# Minimum photon energy of a superconducting wire detector

A thin superconducting wire on silicon carries a constant bias current $I$ below its critical current $I_c$. A photon is absorbed at $x=0$, where $x$ runs along the wire. Its energy $E$ breaks electron pairs, and the resulting quasiparticles diffuse. The problems below find the smallest $E$ that makes the wire switch.

**Conventions and premises**

- The wire has width $w$ and thickness $d$, and is treated as infinitely long.
- $\Delta$ is the energy gap, held constant during the event. $N_0$ is a density of states per energy and volume, defined so that $N_0\Delta$ is the density of superconducting electrons before absorption.
- A fraction $q$ of the photon energy ends up in quasiparticles, each counted with energy $\Delta$. The rest is counted as lost to the lattice and the substrate.
- The number of quasiparticles grows as $M(t)=\dfrac{qE}{\Delta}\left(1-e^{-t/\tau}\right)$, with multiplication time $\tau$. Recombination is left out.
- $D$ is the diffusion coefficient. No quasiparticle crosses the sides of the wire.
- Counts are mean values; fluctuations are left out.

## Problem 1. How many quasiparticles cause switching?

Consider a slab of the wire with length $\xi$, centred at $x=0$. Its superconducting electrons share one drift speed $v$, and the slab switches when $v$ reaches a critical speed $v_c$. The undisturbed wire reaches $v_c$ at $I=I_c$. Each quasiparticle in the slab removes one electron from the superconducting current. Find the number $\delta N$ needed for switching.

**Predict first.** The current is fixed while the number of carriers falls. What must the remaining carriers do?

### Solution

They must move faster. Before absorption the slab holds

$$N_s=N_0\Delta\,w\,d\,\xi$$

superconducting electrons, moving at speed $v_0$. With elementary charge $e$, the magnitude of the current is the charge per length times the speed:

$$I=\frac{eN_s}{\xi}\,v_0 ,\qquad I_c=\frac{eN_s}{\xi}\,v_c .$$

Dividing the two gives $v_0/v_c=I/I_c$. After $\delta N$ electrons have left the superconducting current, the same $I$ requires

$$v=\frac{N_s}{N_s-\delta N}\,v_0 .$$

Setting $v=v_c$ gives $N_s-\delta N=N_s I/I_c$, and therefore

$$\boxed{\delta N=N_0\Delta\,w\,d\,\xi\left(1-\frac{I}{I_c}\right)}$$

The count covers the whole cross-section. Because the drift speed is common to all carriers, it does not matter where in the cross-section the quasiparticles sit.

## Problem 2. How many quasiparticles are in the slab?

New quasiparticles appear where others already are: the local density $n$ grows at a rate $g(t)\,n$, with the same $g(t)$ everywhere. Find the number inside the slab at time $t$, and its form for a short slab.

**Predict first.** The wire has three dimensions. Which of them survive once $n$ is integrated over the cross-section?

### Solution

The coordinate $x$ survives. The density obeys

$$\frac{\partial n}{\partial t}=D\nabla^2 n+g(t)\,n .$$

Integrate over the cross-section and call the result $P(x,t)$, the number per length. The transverse part of $D\nabla^2 n$ integrates to the flux through the sides, which is zero. Hence

$$\frac{\partial P}{\partial t}=D\frac{\partial^2 P}{\partial x^2}+g(t)\,P .$$

Integrating over $x$ as well gives $M'=gM$, so the stated growth law fixes

$$g(t)=\frac{M'(t)}{M(t)}=\frac{1}{\tau\left(e^{t/\tau}-1\right)} .$$

Now write $P=M(t)\,p(x,t)$. The growth terms cancel, which leaves $\partial p/\partial t=D\,\partial^2p/\partial x^2$. The normalised profile $p$ starts concentrated at $x=0$, so

$$P(x,t)=M(t)\,\frac{e^{-x^2/4Dt}}{\sqrt{4\pi Dt}} .$$

The number in the slab follows by integrating from $-\xi/2$ to $\xi/2$:

$$C(t)=M(t)\,\operatorname{erf}\!\left(\frac{\xi}{4\sqrt{Dt}}\right).$$

For a short slab, $\xi\ll 4\sqrt{Dt}$, the error function reduces to its linear term, $\operatorname{erf}(z)\to 2z/\sqrt\pi$. The count becomes

$$\boxed{S(t)=M(t)\,\frac{\xi}{\sqrt{4\pi Dt}}}$$

This is the central number per length multiplied by the slab length.

## Problem 3. When is the slab most crowded?

Use the short-slab count $S(t)$. Find the time of its maximum and the maximum value.

**Predict first.** Multiplication raises the count, and diffusion lowers it. Which wins at early times, and which at late times?

### Solution

With $u=t/\tau$, the count separates into a constant and a pure function of $u$:

$$S=\frac{qE}{\Delta}\,\frac{\xi}{\sqrt{4\pi D\tau}}\,f(u),\qquad f(u)=\frac{1-e^{-u}}{\sqrt u}.$$

For small $u$, $f\approx\sqrt u$ rises: multiplication wins. For large $u$, $f\approx1/\sqrt u$ falls: diffusion wins. A maximum lies between.

Differentiation gives

$$f'(u)=\frac{2u\,e^{-u}-(1-e^{-u})}{2u^{3/2}} ,$$

so the condition $f'(u)=0$ becomes

$$e^{u}=1+2u .$$

The function $e^u-1-2u$ is strictly convex, vanishes at $u=0$ with slope $-1$, and grows without bound. It therefore has one positive zero, $u_*$. Numerically, $u_*=$ 1.256.

At this point $e^{-u_*}=1/(1+2u_*)$, so the maximum value is

$$f_*=\frac{2\sqrt{u_*}}{1+2u_*} ,$$

which gives $f_*=$ 0.638.

The slab is most crowded at $t_*=u_*\tau$, and the largest count is

$$\boxed{S_*=f_*\,\frac{qE}{\Delta}\,\frac{\xi}{\sqrt{4\pi D\tau}}}$$

The time $t_*$ depends on $\tau$ but not on $D$, because in the short-slab form $D$ scales the count by the same factor at every time.

## Problem 4. What is the minimum photon energy?

Combine the required count of Problem 1 with the largest available count of Problem 3.

**Predict first.** Both counts contain $\xi$. Will a longer slab raise or lower the minimum energy?

### Solution

Neither, within the short-slab form. Switching occurs if the largest count reaches the required one:

$$f_*\,\frac{qE}{\Delta}\,\frac{\xi}{\sqrt{4\pi D\tau}}\;\ge\;N_0\Delta\,w\,d\,\xi\left(1-\frac{I}{I_c}\right).$$

Both sides are proportional to $\xi$, which cancels. Solving for $E$ gives

$$\boxed{E_{\min}=\frac{N_0\Delta^2\,w\,d\,\sqrt{4\pi D\tau}}{f_*\,q}\left(1-\frac{I}{I_c}\right)}$$

with $f_*=$ 0.638.

The units agree: $N_0\Delta^2$ is an energy per volume, and $w\,d\,\sqrt{4\pi D\tau}$ is a volume.

**Predict the scaling.** With all other parameters and the ratio $I/I_c$ fixed, what happens if the width is halved, or if $D$ becomes four times larger?

Halving $w$ halves $E_{\min}$, since the slab then contains half as many superconducting electrons. Multiplying $D$ by four doubles $E_{\min}$, since the cloud is then twice as long at every time.

## Problem 5. What does the finite slab length change?

Problem 4 used the short-slab count $S(t)$. Let $E_\xi$ be the minimum energy found from the full count $C(t)$ of Problem 2. Bound $E_\xi$ from both sides.

**Predict first.** The profile is highest at $x=0$. Does the short-slab form count too many quasiparticles or too few?

### Solution

It counts too many, because it assigns the central height to the whole slab. In formulas, $e^{-y^2}\le1$ implies

$$\operatorname{erf}(z)=\frac{2}{\sqrt\pi}\int_0^z e^{-y^2}\,dy\;\le\;\frac{2z}{\sqrt\pi},$$

so $C(t)\le S(t)\le S_*$ at every time. A photon with $E<E_{\min}$ cannot supply the required count, and hence $E_\xi\ge E_{\min}$.

For the other side, evaluate the full count at the single time $t_*$. With

$$z_*=\frac{\xi}{4\sqrt{Dt_*}},\qquad \rho=\frac{2z_*}{\sqrt\pi\,\operatorname{erf}(z_*)},$$

the full count there is $C(t_*)=S_*/\rho$. Counts are proportional to $E$, so a photon of energy $\rho E_{\min}$ supplies enough quasiparticles at $t_*$. Together,

$$\boxed{E_{\min}\le E_\xi\le\rho\,E_{\min}}$$

The inequality $e^{-y^2}\ge1-y^2$ also gives $\rho\le 1/(1-z_*^2/3)$ for $z_*^2<3$. The two bounds therefore merge as $\xi/\sqrt{Dt_*}\to0$.

## Problem 6. Does the wire respond to the given light?

Apply the result to a model of an NbN wire of width 100 nm under light of vacuum wavelength $\lambda=$ 1550 nm. The bias is $I/I_c=$ 0.95. The remaining parameters are assumed values for the model:

| Assumed parameter | Value |
|---|---|
| Thickness $d$ | 5 nm |
| Density of states $N_0$ | 25 eV⁻¹ nm⁻³ |
| Gap $\Delta$ | 2 meV |
| Diffusion coefficient $D$ | 0.5 cm²/s |
| Multiplication time $\tau$ | 10 ps |
| Energy fraction $q$ | 0.5 |
| Slab length $\xi$ | 5 nm |

Find the minimum energy, the lowest bias at which this photon switches the wire, and the largest width that still responds at the stated bias.

**Predict first.** The photon energy is fixed by $\lambda$. Which factor in $E_{\min}$ is set by the current source?

### Solution

The factor is $1-I/I_c$.

**Step 1: the photon.** Its energy is $E_\lambda=hc/\lambda=$ 0.800 eV, with $h$ the Planck constant and $c$ the speed of light.

**Step 2: the diffusion length.** The length in the formula is $\sqrt{4\pi D\tau}=$ 79.3 nm, and the slab is most crowded at $t_*=$ 12.6 ps.

**Step 3: the minimum energy.** Inserting the values gives $E_{\min}=$ 0.621 eV. This lies below the photon energy, so the model wire switches. The corresponding longest wavelength is $hc/E_{\min}=$ 2000 nm.

**Step 4: check by counting.** Switching requires $\delta N=$ 6.25 quasiparticles in the slab. The photon supplies at most $S_*=$ 8.05, which is more than required. The ratio $S_*/\delta N$ equals $E_\lambda/E_{\min}=$ 1.29.

Both curves peak at the same time $t_*$, but only the one for $E_\lambda$ rises above the required count $\delta N$; the one for $E_{\min}$ just touches it. Plotted is the short-slab count $S(t)$ for these two photon energies, with the width 100 nm, the bias $I/I_c=$ 0.95 and the assumed parameters of the table held fixed.

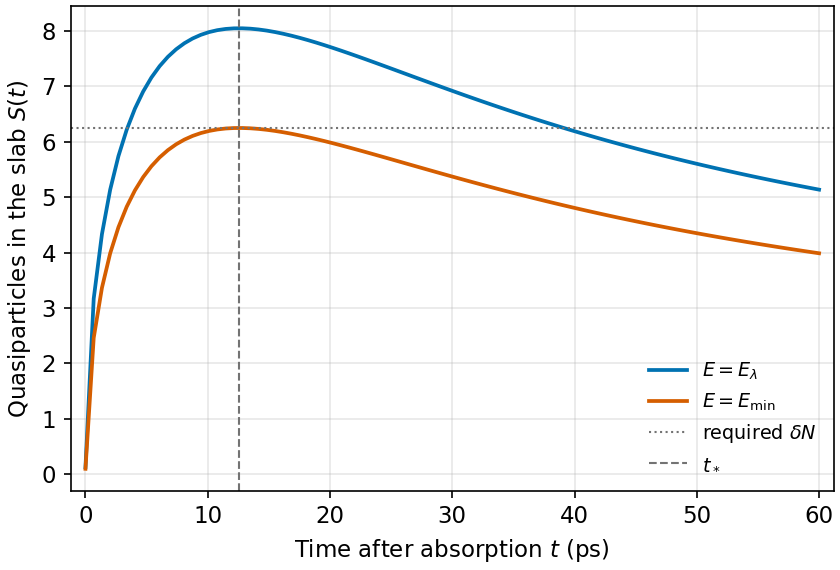

**Step 5: the finite slab.** Here $\rho-1=$ 0.083%. By Problem 5, the full count raises the minimum energy by at most this percentage, and the photon energy remains above it.

**Step 6: the lowest bias.** Setting $E_{\min}=E_\lambda$ and solving for the current gives

$$\frac{I_{\text{th}}}{I_c}=1-\frac{f_*\,q\,E_\lambda}{N_0\Delta^2\,w\,d\,\sqrt{4\pi D\tau}} ,$$

which equals 0.936 for the model wire.

**Predict before reading the table.** Will the wire respond at a bias of 0.90?

| $I/I_c$ | $E_{\min}$ (eV) | Response at 1550 nm |
|---|---|---|
| 0.90 | 1.24 | no |
| 0.95 | 0.621 | yes |
| 0.98 | 0.248 | yes |

The first bias lies below $I_{\text{th}}/I_c$, and the other two lie above it.

**Step 7: the largest width.** Since $E_{\min}$ is proportional to $w$, the wire responds at $I/I_c=$ 0.95 up to the width

$$w_{\max}=w\,\frac{E_\lambda}{E_{\min}} ,$$

which is 129 nm. This holds with the other parameters and the ratio $I/I_c$ unchanged.

These results belong to the model with the assumed parameters. Within it, the wire of width 100 nm detects the photon at the stated bias, with a minimum energy of 0.621 eV against an available 0.800 eV.